## Quarter-power hydrogen release in a thin AlN layer

An AlN layer of thickness $L$ = 5 nm on GaN is stressed for $t$ = 3.6 × 10⁴ s at 298.15 K. How many interface bonds have lost their hydrogen?

**Model and conventions.** The interface is at $x=0$ and the far face of the AlN at $x=L$. $N(t)$ is the sheet density of depassivated bonds, $N_0$ the density of all hydrogen-bearing precursors before stress, and $H(x,t)$ the concentration of neutral atomic hydrogen, with $N=0$ and $H=0$ at the start. Each depassivated bond has released one atom, which diffuses in the AlN with diffusivity $D$. The GaN side and the far face are assumed impermeable.

Release at rate $k_f(N_0-N)$ balances recapture at rate $k_rNH(0,t)$. With $\kappa=k_f/k_r$,

$$N\,H(0,t)=\kappa\,(N_0-N).$$

For $N\ll N_0$ this becomes $N\,H(0,t)=K$, with $K=\kappa N_0$.

The assumed parameters are $N_0$ = 10¹² cm$^{-2}$, $\kappa$ = 10¹⁸ cm$^{-3}$ and $D=D_0e^{-E_a/k_BT}$ with $D_0$ = 10⁻³ cm$^2$/s and $E_a$ = 0.8 eV. They give $D$ = 3.00 × 10⁻¹⁷ cm$^2$/s and $K$ = 1.00 × 10³⁰ cm$^{-5}$. All densities below are results of this model.

## Wrong attempt: the answer in line 4 is false

**Line 1.** Take few precursors as consumed: $H(0,t)=K/N(t)$.

**Line 2.** Take the AlN as a half-space. With Laplace variable $p$, diffusion gives $\hat H(x,p)=\hat H(0,p)\,e^{-x\sqrt{p/D}}$. Its integral over $x$ is $\sqrt{D/p}\,\hat H(0,p)$. Since $1/\sqrt p$ is the transform of $1/\sqrt{\pi t}$, hydrogen conservation reads

$$N(t)=\int_0^\infty H\,dx=\sqrt{\frac D\pi}\int_0^t\frac{H(0,s)}{\sqrt{t-s}}\,ds .$$

**Line 3.** Insert $N=At^{m}$. The right side varies as $t^{1/2-m}$, so $m=1/4$. The remaining integral is

$$\int_0^1u^{-1/4}(1-u)^{-1/2}du=\frac{\sqrt\pi\,\Gamma(3/4)}{\Gamma(5/4)},$$

and therefore

$$N_{\rm law}=\left[K\sqrt{Dt}\,\frac{\Gamma(3/4)}{\Gamma(5/4)}\right]^{1/2}.$$

**Line 4.** Insert the stress time: $N$ = 1.19 × 10¹² cm$^{-2}$. **(Wrong.)**

## The symptom

The answer is 1.19 times $N_0$: more bonds have lost hydrogen than ever held it.

## The faulty line

Lines 1 to 3 are consistent for a half-space with $N\ll N_0$. Line 4 applies their result where neither premise holds. The diffusion length $\sqrt{Dt}$ is 10.4 nm, which exceeds $L$. The time scale for crossing the layer, $L^2/D$, is 8330 s, which is shorter than the stress. The predicted $N$ also exceeds $N_0$.

## Mended derivation

Keep the factor $N_0-N$ and set $\partial H/\partial x=0$ at $x=L$.

**Final state.** At rest, $H$ is uniform and conservation gives $H=N/L$. The interface balance becomes $N^2=\kappa L(N_0-N)$, whose positive root is

$$N_\infty=\frac{-\kappa L+\sqrt{(\kappa L)^2+4\kappa LN_0}}{2}.$$

**Upper bound.** $N$ rises from zero. Suppose its rate first returned to zero at time $t_1$.

- Until then $\partial H/\partial x\le0$ at both faces, hence throughout the layer by the maximum principle.
- At $t_1$ the slope at $x=0$ would be zero, its greatest value. Hopf's lemma then gives $\partial^2H/\partial x^2<0$ there, so $H(0,t)$ would be falling.
- But $H(0,t)=\kappa(N_0-N)/N$ is stationary when $N$ is.

This contradiction shows that $N$ keeps rising and $H$ is greatest at the interface. Thus $N\le LH(0,t)$, which gives $N^2\le\kappa L(N_0-N)$ and $N\le N_\infty$.

**Lower bound.** Since $N\le N_\infty$, $H(0,t)\ge N_\infty/L$. By the comparison principle, the layer holds at least as much hydrogen as one whose interface is kept at $N_\infty/L$:

$$N\ge N_\infty\left[1-\frac8{\pi^2}\sum_{n=0}^{\infty}\frac{e^{-(2n+1)^2\pi^2Dt/4L^2}}{(2n+1)^2}\right].$$

Replacing every exponential by the first one, and using $\sum(2n+1)^{-2}=\pi^2/8$, yields

$$N_\infty\left(1-e^{-\pi^2Dt/4L^2}\right)\le N(t)\le N_\infty .$$

The sheet density $N$ of depassivated bonds is plotted against the stress time for $L$ = 5 nm and $T$ = 298.15 K, with $N_0$, $\kappa$ and $D$ as assumed above. The quarter-power law crosses the upper bound at 1100 s and later exceeds even $N_0$, while the lower bound rises to meet the upper one.

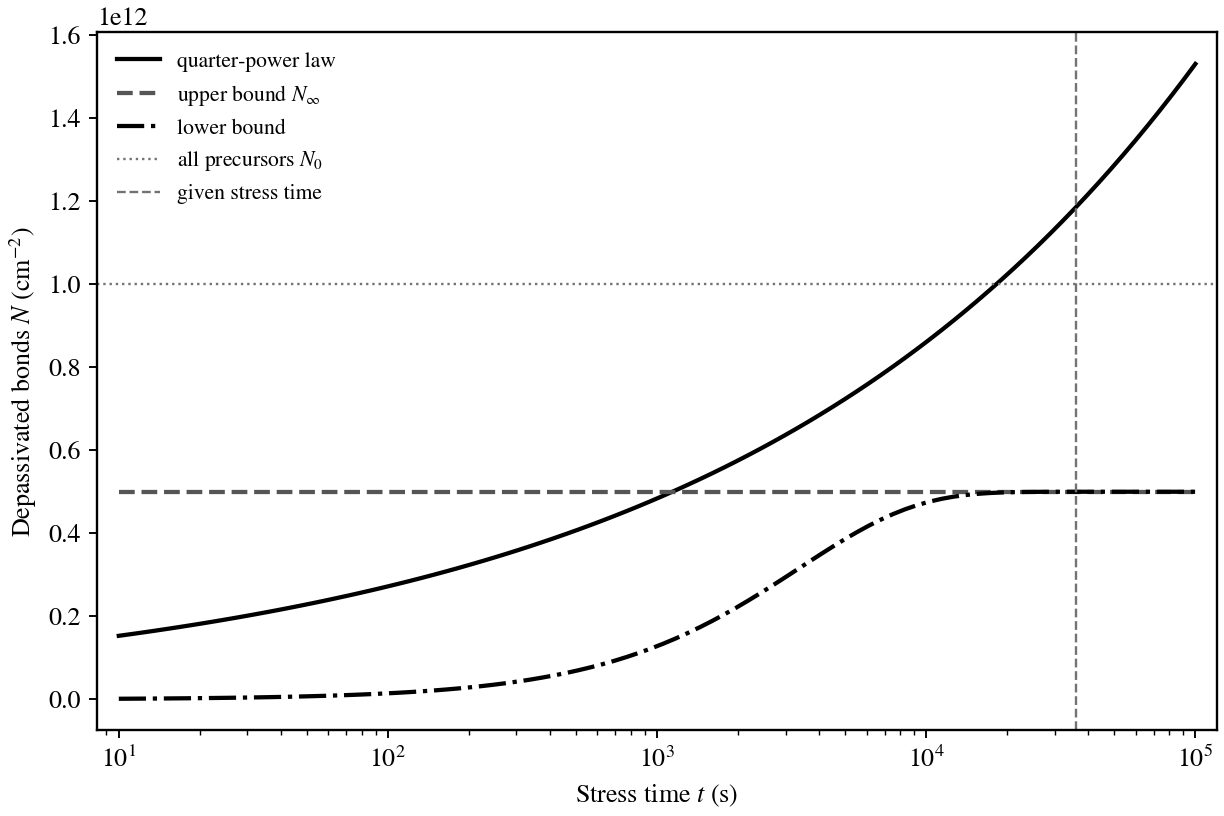

## Size of the error

Here $N_\infty$ = 5.00 × 10¹¹ cm$^{-2}$, and $N(t)$ lies below it by at most a fraction 2.3 × 10⁻⁵. The wrong answer is too large by a factor of at least 2.37.

This factor has two parts. Letting $N_0\to\infty$ at fixed $K$ turns $N_\infty$ into $\sqrt{KL}$, the plateau of a sealed layer with unlimited precursors.

| Neglected limit | Ratio | Factor |
|---|---|---|
| Far face | $N_{\rm law}/\sqrt{KL}$ | 1.68 |
| Precursor supply | $\sqrt{KL}/N_\infty$ | 1.41 |

Before inserting a stress time into the quarter-power law, check both premises: $Dt\ll L^2$ and $N_{\rm law}\ll N_0$.